# Floor trajectory in a narrowing derivatised trench

A long trench of width $w$ and depth $H$ carries an adsorbed accelerator before plating starts. It is then filled from an electrolyte without accelerator. The floor rises while the walls close in, and the floor gathers the accelerator of the wall strips that it swallows. The problems below derive its height $y(t)$, follow it through saturation, and find the depth that can be filled before the walls meet.

## Premises and conventions

- The coverage $\theta$ is the accelerator per area divided by its value in a full layer, so $0\le\theta\le 1$. At $t=0$ it equals $q$ on the floor and both walls, with $0<q<1$.
- A surface with coverage $\theta$ grows along its normal at speed $V=v_0+v_1\theta$, where $v_0>0$ and $v_1>0$ are constant in time and the same at all depths.
- The accelerator floats on the growing metal. None is buried, desorbed or supplied until the floor saturates.
- Walls stay flat and vertical, and the floor stays flat. Accelerator reaching a bottom corner passes to the floor and spreads evenly over it, so the walls keep coverage $q$.
- Height $y$ is measured upward from the initial floor. The description applies while $y\le H$ and the walls have not met.

Amounts of accelerator are counted per unit length of trench, in units of a full layer. An amount is then a coverage times a length in the cross-section.

## Problem 1: The closing walls

Find the wall speed $s$ and the remaining floor width $b(t)$. Express $v_0/s$ and $v_1/s$ through $q$ and

$$x=\frac{v_1q}{s}.$$

### Solution

Each wall keeps coverage $q$, so it advances at the constant speed

$$s=v_0+v_1q .$$

Two walls approach each other, which gives

$$b=w-2st=wu,\qquad u=1-\frac{2st}{w}.$$

The variable $u$ falls from 1 at the start to 0 at the time $t_c=w/(2s)$, when the walls meet. It serves as a clock, with

$$\frac{du}{dt}=-\frac{2s}{w}.$$

Dividing $s=v_0+v_1q$ by $s$ gives $1=v_0/s+x$. Hence

$$\frac{v_0}{s}=1-x,\qquad \frac{v_1}{s}=\frac{x}{q}.$$

The number $x$ is the share of the wall speed that is due to the accelerator, and $0<x<1$.

## Problem 2: Accelerator on the floor

Show that before saturation the floor coverage obeys

$$\theta u=q\left(1+\frac{2y}{w}\right),$$

and find $d\theta/dt$.

### Solution

The floor holds the amount $\theta b$. When it rises by $dy$, it swallows a strip of height $dy$ from each wall. The two strips carry $2q\,dy$. The shortening of the floor itself removes nothing, because its accelerator stays on the part that remains. Therefore

$$d(\theta b)=2q\,dy .$$

At the start $\theta b=qw$ and $y=0$, so integration gives

$$\theta b=q(w+2y).$$

Division by $w$ gives the stated relation. The floor holds what was on the initial floor and on the two wall sections below height $y$.

For the rate, write $d(\theta b)/dt=b\,\dot\theta+\theta\dot b$ with $\dot b=-2s$ and $\dot y=V$:

$$\frac{d\theta}{dt}=\frac{2\,(qV+s\theta)}{b}.$$

The first term comes from swallowed wall strips and the second from the shrinking floor. Both are positive, so the coverage rises. At $t=0$, where $V=s$ and $\theta=q$, the two terms are equal and the rate is $4qs/w$.

## Problem 3: The trajectory

Let $Y=1+2y/w$. Derive a differential equation for $Y(u)$ and solve it.

### Solution

Since $dy/dt=V$ and $du/dt=-2s/w$,

$$\frac{dY}{du}=\frac{2}{w}\,\frac{dy/dt}{du/dt}=-\frac{V}{s}.$$

Problem 1 gives $V/s=(1-x)+x\theta/q$, and Problem 2 gives $\theta/q=Y/u$. Together,

$$\frac{dY}{du}=-(1-x)-\frac{x}{u}\,Y .$$

This equation is linear. Multiply it by $u^x$ and collect the terms with $Y$:

$$\frac{d}{du}\left(u^xY\right)=-(1-x)\,u^x .$$

Integration yields

$$u^xY=C-\frac{1-x}{1+x}\,u^{1+x}.$$

At $u=1$ the height is zero and $Y=1$, so

$$C=1+\frac{1-x}{1+x}=\frac{2}{1+x}.$$

Dividing by $u^x$ gives the floor trajectory before saturation:

$$\boxed{\,1+\frac{2y}{w}=\frac{2u^{-x}-(1-x)u}{1+x}\,}$$

## Problem 4: Coverage, speed and limits

Find $\theta(u)$ and $V(u)$. Show that the floor runs ahead of the walls, find its lead at early times, and examine the limits $x\to0$ and $x\to1$.

### Solution

Problem 2 gives $\theta=qY/u$, hence

$$\theta=\frac{q}{1+x}\left[2u^{-(1+x)}-(1-x)\right].$$

Insert this into $V/s=(1-x)+x\theta/q$:

$$\frac{V}{s}=\frac{(1-x)+2x\,u^{-(1+x)}}{1+x}.$$

Subtracting 1 leaves

$$\frac{V}{s}-1=\frac{2x}{1+x}\left[u^{-(1+x)}-1\right].$$

The right side vanishes at $u=1$ and is positive for $0<u<1$. The floor therefore starts at the wall speed and is faster from then on.

For early times, set $u=1-\varepsilon$ with $\varepsilon=2st/w$. At $u=1$ the derivatives are $Y'=-1$ and $Y''=2x$, so

$$\frac{2y}{w}=\varepsilon+x\varepsilon^2+O(\varepsilon^3),\qquad
y=st+\frac{2x s^2t^2}{w}+O(t^3).$$

The lead over the wall displacement $st$ begins quadratically in time. The initial acceleration is $4xs^2/w$, which equals $v_1$ times the initial coverage rate $4qs/w$ from Problem 2.

The two limits are:

- **$x\to0$:** the accelerator contributes nothing to growth. Then $Y=2-u$ and $y=st$, which is conformal growth. The walls meet when $y=w/2$.
- **$x\to1$:** the bare surface does not grow. Then $Y=1/u$ and $\theta=q/u^2$.

## Problem 5: Saturation

At which $u_s$ does the floor reach $\theta=1$, and how high is it then? Write $r=v_1/v_0$.

### Solution

Setting $\theta=1$ in Problem 4 gives

$$2u_s^{-(1+x)}=\frac{1+x}{q}+1-x,$$

and therefore

$$u_s=\left[\frac{2q}{(1+x)+q(1-x)}\right]^{1/(1+x)} .$$

The bracket is below 1, since $2q<(1+x)+q(1-x)$ is equivalent to $q<1$. Saturation thus comes after the start and before the walls would meet.

With $x=rq/(1+rq)$, the same result reads

$$u_s=\left[\frac{2q(1+rq)}{1+q+2rq}\right]^{(1+rq)/(1+2rq)} .$$

The height follows from Problem 2 with $\theta=1$:

$$1+\frac{2y_s}{w}=\frac{u_s}{q},\qquad y_s=\frac{w}{2}\left(\frac{u_s}{q}-1\right).$$

## Problem 6: The deepest trench that fills

After saturation, let the excess accelerator leave the floor without acting elsewhere. Find the floor height when the walls meet.

### Solution

At $\theta=1$ the rate in Problem 2 is still positive, so accelerator continues to arrive in excess. The floor stays at full coverage and rises at the constant speed $v_0+v_1$. Relative to the walls this speed is

$$G=\frac{v_0+v_1}{s}=\frac{1+r}{1+rq}.$$

The time elapsed since saturation is $w(u_s-u)/(2s)$. Hence, for $u\le u_s$,

$$y=y_s+\frac{w}{2}\,G\,(u_s-u).$$

The walls meet at $u=0$. With $y_s$ from Problem 5, the floor has then reached $y_c=Aw$, where

$$A=\frac12\left[u_s\left(\frac1q+\frac{1+r}{1+rq}\right)-1\right].$$

If $H<Aw$, the floor reaches the mouth while the trench is still open. If $H>Aw$, the walls meet above the floor and leave a seam. The ratio $A$ depends on $q$ and $r$. The trench width sets the length scale, and $v_0$ sets the time scale.

## Problem 7: A wide copper trench with weak suppression

A copper trench is 3000 nm wide, with $v_1/v_0=$ 3. Take as model parameters an assumed initial coverage $q=$ 0.1, an assumed bare-surface speed $v_0=$ 1 nm/s and an assumed depth $H=$ 2500 nm. Does the trench fill before the walls meet?

### Solution

**Walls.** The wall speed is $s=$ 1.30 nm/s, and the accelerator's share of it is $x=$ 0.231. The walls would meet after 1154 s.

**Before saturation.** The boxed formula and Problem 4 give the following stages:

| $u$ | time (s) | wall displacement $st$ (nm) | floor height $y$ (nm) | floor coverage $\theta$ |
|---|---|---|---|---|
| 1 | 0 | 0 | 0 | 0.1 |
| 3/4 | 288 | 375 | 402 | 0.169 |
| 1/2 | 577 | 750 | 892 | 0.319 |
| 1/4 | 865 | 1125 | 1620 | 0.833 |

**Saturation.** The floor reaches full coverage at $u_s=$ 0.217, after 902.9 s. Its height is then $y_s=$ 1762 nm, which is below the mouth.

**After saturation.** The floor rises at 4 nm/s. It reaches the mouth at

$$t_H=t_s+\frac{H-y_s}{v_0+v_1},$$

which is 1087 s. The opening is then still 173 nm wide, so the trench fills before the walls meet.

**Margin.** Problem 6 gives $A=$ 0.922, or a greatest depth of 2766 nm at this coverage. Conformal growth would close the walls at a floor height of 1500 nm, below the mouth of this trench. The accelerator gathered by the floor makes the difference between a seam and a filled trench.

These lengths and times belong to the model with the assumed parameters.

## Problem 8: Choosing the initial coverage

Keep the width and the ratio $r$ of Problem 7. Which initial coverage allows the deepest trench?

### Solution

First take the two ends of the coverage range. As $q\to0$, also $x\to0$ and $x\ln q\to0$, so $u_s/q\to2$ and $u_s\to0$. This gives $A\to1/2$. As $q\to1$, $u_s\to1$ and again $A\to1/2$. Both ends reproduce the conformal value: with very little accelerator the floor gains too late, and with a full initial layer the walls are as fast as the floor.

At the coverage of Problem 7, $A$ exceeds $1/2$. Since $A$ is continuous in $q$, its maximum lies between the ends. Solving $dA/dq=0$ numerically gives

- initial coverage $q=$ 0.154,
- depth-to-width ratio $A=$ 0.944,
- greatest depth 2831 nm.

At the sampled coverages $q=j/20$ with $j=1,\dots,19$, none gives a larger $A$. The ratio found is below 1. With this weak suppression, a trench as deep as it is wide therefore ends with a seam at each of these coverages, whatever the value of $v_0$.

The ratio $A$ climbs steeply from the conformal value at small coverage, peaks at $q=$ 0.154, and falls back more gradually towards a full initial layer. The curve shows $A$ against the initial coverage $q$ at fixed $v_1/v_0=$ 3; trenches with $H/w$ below it fill before the walls meet, and those above it keep a seam.

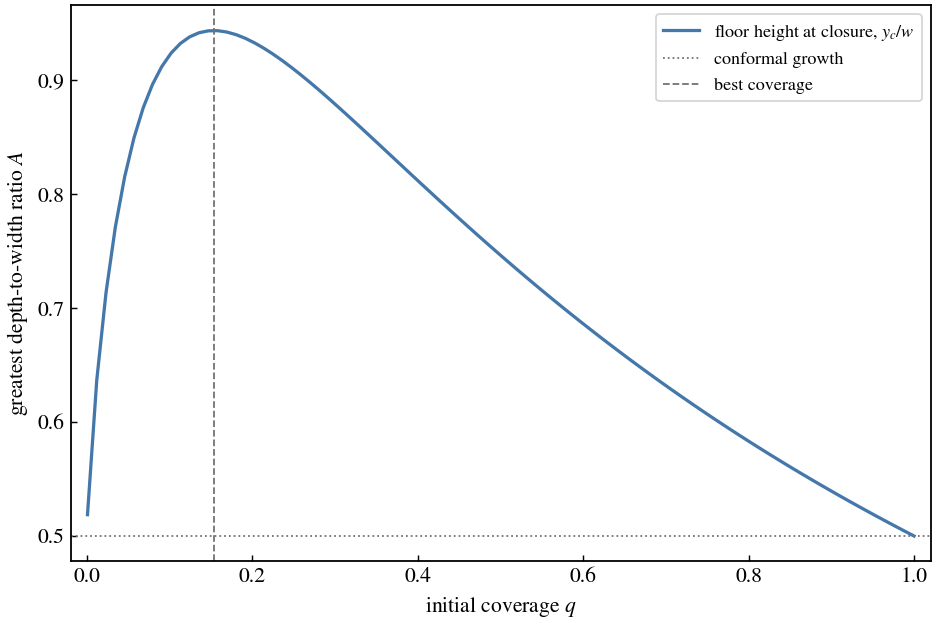

